Appendix: The midgap assumption in the width of the gated-diode recombination peak

Premises

Interface traps recombine carriers by steady-state Shockley–Read–Hall kinetics with Boltzmann statistics. Electrons and holes share one capture coefficient c, independent of trap energy. The surface potential is uniform, the surface quasi-Fermi levels are split by qV, with V the forward bias, and the intrinsic level Eᵢ is placed at midgap.

Define s = qV/(2kT) and u = qΔψ/kT, where Δψ is the surface potential measured from the point of equal electron and hole densities, positive toward electron accumulation. The surface densities are n = nᵢ exp(s + u) and p = nᵢ exp(s − u), with nᵢ the intrinsic density. W denotes the full width at half maximum in surface potential.

Where the assumption enters

A trap at energy E = Eᵢ + xkT recombines carriers at the rate

r = c(np − nᵢ²)/(n + p + 2nᵢ cosh x) = cnᵢ sinh s/(cosh u + δ),  (1)

where δ = exp(−s) cosh x represents thermal re-emission. The current I is q times the sum of r over the traps. At midgap δ = exp(−s); dropping it for s ≫ 1 gives I = Ipeak sech u and

W₀ = 2 arccosh(2) kT/q = 2.63 kT/q.

We now keep s ≫ 1 and free the trap energy.

A single displaced level

The rate (1) still peaks at u = 0 and halves where cosh u = 2 + δ. Hence

W = 2 arccosh(2 + δ) kT/q = W₀ + [2δ/√3 + O(δ²)] kT/q.  (2)

A uniform spectrum

Let the traps instead have constant density per unit energy across the gap Eg. With y = cosh u, a = exp(−s) and g = Eg/(2kT), the current is proportional to

J(y) = ∫ dx/(y + a cosh x), taken from −g to g.

Since cosh x > exp(|x|)/2, extending the limits to infinity adds less than 4 exp(s − g). For g − s ≫ 1 we therefore take

J(y) = 2 arccosh(y/a)/√(y² − a²) ≈ 2(L + ln y)/y,  (3)

where L = s + ln 2 and relative terms of order a² are dropped. The half-maximum condition J(y) = J(1)/2 becomes

y = 2 + (2/L) ln y, with y > 1.  (4)

One iteration from y = 2 gives y ≈ 2 + (2 ln 2)/L. This shift takes the place of δ in (2), so to first order in 1/L

W − W₀ = [4 ln 2/(√3 L)] kT/q.  (5)

Size in a SiC diode

Take T = 500 K and V = 2 V. The 4H-SiC gap, 3.26 eV (compiled value, Deguchi 2016, temperature not stated), is assumed to apply at this temperature; both trap spectra are model assumptions. Then kT/q = 43.1 mV, s = 23.2 and W₀ = 113 mV. Extending the integration limits adds at most 1.8 × 10⁻⁶ to J(1) = 47.8.

For a midgap level, (2) gives a relative broadening of 3.7 × 10⁻¹¹. The broadening reaches 1 % at |E − Eᵢ| = 0.867 eV. At |E − Eᵢ| = qV/2, where δ ≈ 1/2, the unexpanded form gives W = 135 mV.

For the uniform spectrum, (5) gives a broadening of 2.89 mV, or 2.5 % of W₀; solving (4) numerically gives 2.95 mV.

The width for a single level stays flat at W₀ over most of the range and rises steeply only as |E − Eᵢ| approaches qV/2, passing 1 % broadening at 0.867 eV. The curve is the unexpanded form of (2), plotted against the distance of the level from midgap at T = 500 K and V = 2 V. The horizontal line for the uniform spectrum, from (4), lies only 2.95 mV above W₀.

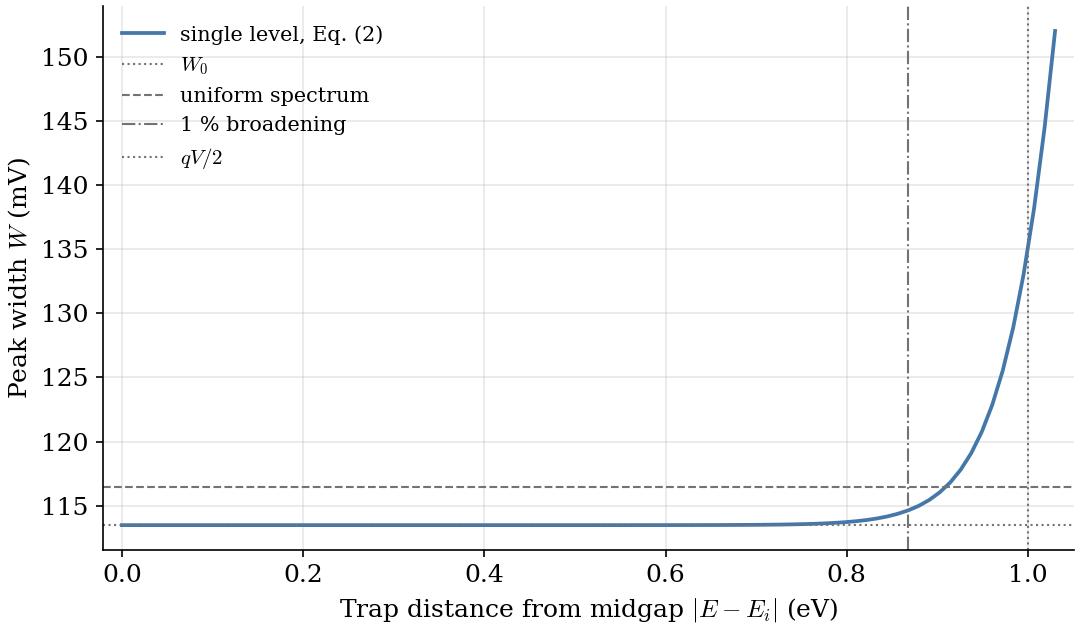

A width close to W₀ therefore does not place the traps at midgap: in this model, any single level within 0.867 eV of midgap reproduces W₀ to 1 %, and a uniform spectrum filling the whole gap does so to 2.6 %.